# Two dielectric functions, one permeability

An isotropic, nonchiral medium has two linear response functions at each wave vector $\mathbf k$ and frequency $\omega$. They can be written as a longitudinal and a transverse permittivity, or as a permittivity and a permeability. This guide derives the translation between the two descriptions and uses it to obtain Landau diamagnetism.

**Premises and conventions.** SI units are used, and fields vary as $e^{i\mathbf k\cdot\mathbf r-i\omega t}$. The medium is homogeneous, its response is linear, and $\mathbf E$ and $\mathbf B$ are the total macroscopic fields. The induced current $\mathbf J$ contains all currents of the medium and defines the tensor $\varepsilon_{ij}$:

$$J_i=-i\omega\varepsilon_0(\varepsilon_{ij}-\delta_{ij})E_j .$$

Until a limit is taken, $k\neq0$ and $\omega\neq0$.

## 1. The form of the tensor

Put $\mathbf k$ along $z$. In an isotropic medium, every rotation about $z$ leaves $\varepsilon_{ij}(\mathbf k,\omega)$ unchanged.

**Predict:** which elements survive a half turn, a quarter turn and a mirror reflection?

- The half turn reverses the sign of $\varepsilon_{xz},\varepsilon_{yz},\varepsilon_{zx},\varepsilon_{zy}$, so these vanish.
- The quarter turn gives $\varepsilon_{xx}=\varepsilon_{yy}$ and $\varepsilon_{xy}=-\varepsilon_{yx}$.
- The mirror $x\to-x$ is a symmetry because the medium is nonchiral. It reverses $\varepsilon_{xy}$, which therefore vanishes.

Name the remaining elements $\varepsilon_{zz}=\varepsilon_L$ and $\varepsilon_{xx}=\varepsilon_T$. For any direction of $\mathbf k$,

$$\varepsilon_{ij}=\varepsilon_L\frac{k_ik_j}{k^2}+\varepsilon_T\left(\delta_{ij}-\frac{k_ik_j}{k^2}\right).$$

By isotropy, $\varepsilon_L$ and $\varepsilon_T$ depend on $k=|\mathbf k|$ and $\omega$.

## 2. The modes

Without external sources, Maxwell's equations give $\mathbf k\times\mathbf E=\omega\mathbf B$ and $i\mathbf k\times\mathbf B=\mu_0\mathbf J-i\omega\mathbf E/c^2$. Eliminating $\mathbf B$ and inserting $\mathbf J$ gives

$$\mathbf k\times(\mathbf k\times\mathbf E)=-\frac{\omega^2}{c^2}\,\varepsilon\,\mathbf E .$$

Split $\mathbf E=\mathbf E_L+\mathbf E_T$ into parts parallel and perpendicular to $\mathbf k$.

**Predict:** what does the double cross product do to each part?

It removes $\mathbf E_L$ and multiplies $\mathbf E_T$ by $-k^2$. The two parts decouple:

$$\varepsilon_L\mathbf E_L=0,\qquad (c^2k^2-\omega^2\varepsilon_T)\mathbf E_T=0 .$$

A nonzero field requires $\varepsilon_L(k,\omega)=0$ for a longitudinal mode, or $c^2k^2=\omega^2\varepsilon_T(k,\omega)$ for a transverse one.

## 3. The same current from $\varepsilon$ and $\mu$

Now describe the same current by a polarisation and a magnetisation:

$$\mathbf J=-i\omega\mathbf P+i\mathbf k\times\mathbf M,\quad \mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E,\quad \mathbf M=\frac1{\mu_0}\left(1-\frac1\mu\right)\mathbf B .$$

Here $\varepsilon$ and $\mu$ are scalar functions of $k$ and $\omega$. Insert $\mathbf B=\mathbf k\times\mathbf E/\omega$ and use the double cross product again:

$$\mathbf J=-i\omega\varepsilon_0(\varepsilon-1)\mathbf E-\frac{ik^2}{\mu_0\omega}\left(1-\frac1\mu\right)\mathbf E_T .$$

**Predict:** which part of the current fixes $\varepsilon$ by itself?

The longitudinal part does, because the magnetisation term contains $\mathbf E_T$ alone. Comparison with the definition of $\varepsilon_{ij}$ gives $\varepsilon=\varepsilon_L$. With $1/\mu_0=\varepsilon_0c^2$, the transverse part gives

$$\varepsilon_T=\varepsilon+\frac{c^2k^2}{\omega^2}\left(1-\frac1\mu\right).$$

Hence

$$\boxed{\;\varepsilon=\varepsilon_L,\qquad 1-\frac1\mu=\frac{\omega^2}{c^2k^2}\,(\varepsilon_T-\varepsilon_L)\;}$$

Each pair determines the other, so the descriptions are equivalent. The modes agree too, since the boxed relation implies

$$c^2k^2-\omega^2\varepsilon_T=\frac{c^2k^2}{\mu}-\omega^2\varepsilon .$$

For finite $\mu$ the right side vanishes when $c^2k^2=\omega^2\varepsilon\mu$.

## 4. What happens at $k=0$

Fix $\omega\neq0$ and assume that $\varepsilon_{ij}(\mathbf k,\omega)$ is continuous at $\mathbf k=0$. The element $\varepsilon_{zz}$ equals $\varepsilon_L$ when $\mathbf k$ lies along $z$, and $\varepsilon_T$ when $\mathbf k$ lies along $x$. Continuity requires both approaches to reach one value:

$$\varepsilon_L(0,\omega)=\varepsilon_T(0,\omega).$$

If the tensor is also twice differentiable there, its evenness in $\mathbf k$ removes the linear term. Then $\varepsilon_T-\varepsilon_L$ is of order $k^2$, and $1-1/\mu$ stays finite as $k\to0$.

Static magnetism uses the other order of limits: first $\omega\to0$ at fixed $k$, then $k\to0$.

## 5. Static transverse response of free electrons

Take free electrons of charge $-e$, mass $m$ and density $n$ at zero temperature, on an inert uniform positive background. They respond independently to the total field. Spin enters as a twofold occupation, and the spin magnetic moment is left out, so the current is orbital. At fixed $k$, the response is taken to approach the static one as $\omega\to0$.

Let $A_x=A_0\cos kz$, with zero scalar potential. This field is transverse. The velocity is $(\hbar\mathbf p+e\mathbf A)/m$ for electron wave vector $\mathbf p$, so the term in $\mathbf A$ contributes $-(ne^2/m)A_x$ to the current.

The perturbation $(e/m)A_x\hat p_x$, with $\hat p_x$ the momentum operator, mixes the states $\mathbf p\pm\mathbf k$ into $\mathbf p$ with amplitudes

$$a_\pm=-\frac{e\hbar p_xA_0}{2m\,(E_{\mathbf p\pm\mathbf k}-E_{\mathbf p})},\qquad E_{\mathbf p}=\frac{\hbar^2p^2}{2m}.$$

In a volume $V$, each electron then adds the first-order current $-(e\hbar p_x/mV)\,2(a_++a_-)\cos kz$. Sum over occupied states, with $f_{\mathbf p}=1$ inside the Fermi sphere and 0 outside. Renaming $\mathbf p\to\mathbf p+\mathbf k$ in the $a_-$ term gives $J_x=-(ne^2/m)A_x+SA_x$, where

$$S=\frac{e^2\hbar^2}{m^2}\,2\int\frac{d^3p}{(2\pi)^3}\,p_x^2\,\frac{f_{\mathbf p}-f_{\mathbf p+\mathbf k}}{E_{\mathbf p+\mathbf k}-E_{\mathbf p}} .$$

Transitions between two occupied states cancel in this combination.

Set $q=k/2k_F$ with $0<q<1$, and $p_z=k_F(v-q)$. Then $E_{\mathbf p+\mathbf k}-E_{\mathbf p}=2\hbar^2k_F^2qv/m$. At fixed $p_z$ the occupied states fill a disk, and the integral of $p_x^2$ over a disk of radius $\rho$ is $\pi\rho^4/4$. Using $k_F^3=3\pi^2n$,

$$S=\frac{ne^2}{m}P(q),\qquad P=\frac{3}{16q}\int_0^{1+q}\frac{G(v-q)-G(v+q)}{v}\,dv,$$

where $G(u)=(1-u^2)^2$ for $|u|<1$ and $G=0$ otherwise. The integrand is even in $v$, which allowed the range to be halved.

For $v<1-q$ both terms contribute, and the integrand is $8q(1-q^2-v^2)$. For $1-q<v<1+q$ the first term alone remains. With $s=1-q^2$ its integrand is

$$\frac{s^2}{v}+4qs+(4q^2-2s)v-4qv^2+v^3 .$$

The two ranges, each divided by $q$, integrate to

$$\frac{16}{3}-16q^2+\frac{32}{3}q^3\quad\text{and}\quad \frac{s^2}{q}\ln\frac{1+q}{1-q}-2+14q^2-\frac{32}{3}q^3 .$$

Their sum gives

$$P(q)=\frac{3}{16}\left[\frac{(1-q^2)^2}{q}\ln\frac{1+q}{1-q}+\frac{10}{3}-2q^2\right].$$

**Predict:** what must $P(0)$ be if $1-1/\mu$ is to stay finite as $k\to0$?

The logarithm is $2q+2q^3/3+\dots$, so $P=1-q^2+\dots$. The leading terms of the two currents cancel, and the remainder is of order $k^2$.

## 6. Landau diamagnetism

Since $\mathbf E=i\omega\mathbf A$, the definition of $\varepsilon_{ij}$ gives $J_x=\varepsilon_0\omega^2(\varepsilon_T-1)A_x$. The static density response follows from the same perturbation sum with $p_x^2$ replaced by 1. Its integrand in $v$ is constant near $v=0$, so $\varepsilon_L(k,0)$ is finite and $\omega^2\varepsilon_L\to0$. The boxed relation becomes

$$1-\frac1{\mu(k,0)}=\frac{\mu_0J_x}{k^2A_x}=-\frac{\mu_0ne^2}{mk^2}\,[1-P(q)] .$$

For small $k$ the right side is nonzero, so $\varepsilon_T$ diverges as $-1/\omega^2$ while $\varepsilon_L$ stays finite. This does not contradict section 4, where $k\to0$ was taken first.

**Predict:** what sign does $\mu-1$ have?

Insert $1-P\to q^2=k^2/4k_F^2$:

$$\boxed{\;1-\frac1\mu=-\frac{\mu_0ne^2}{4mk_F^2}=-\frac{\mu_0e^2k_F}{12\pi^2m}\;}$$

The right side is negative, so $\mu<1$: the orbital response is diamagnetic.

The diamagnetic response weakens steadily as $q$ grows, falling towards 3/4 of its long-wave value as $q$ approaches 1. Plotted is the static $1-1/\mu(k,0)$ divided by the boxed limit, which equals $[1-P(q)]/q^2$ and depends on the density only through $q=k/2k_F$. The curve is flat at small $q$, where the boxed formula is a good approximation.

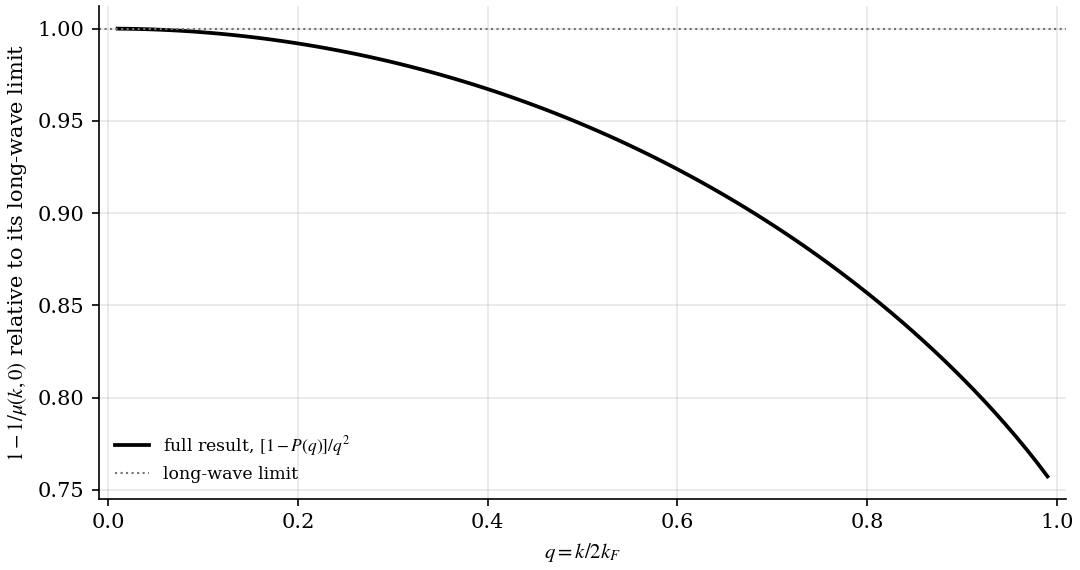

## 7. Numerical illustration

Consider a model metal with free electrons of the bare electron mass and an assumed density of 8.5 × 10²² cm⁻³.

1. The Fermi wave vector is $k_F=(3\pi^2n)^{1/3}=$ 13.6 nm⁻¹.
2. The long-wave static limit is $1-1/\mu=$ −4.07 × 10⁻⁶, hence $\mu=$ 0.99999593.
3. In a field $B=$ 1 T the orbital magnetisation is $M=(1-1/\mu)B/\mu_0=$ −3.24 A/m, opposite to the field.
4. For a static field of spatial period 2 nm, $q=$ 0.115. The formula with $P(q)$ then gives 0.9973 times the long-wave value of $1-1/\mu$.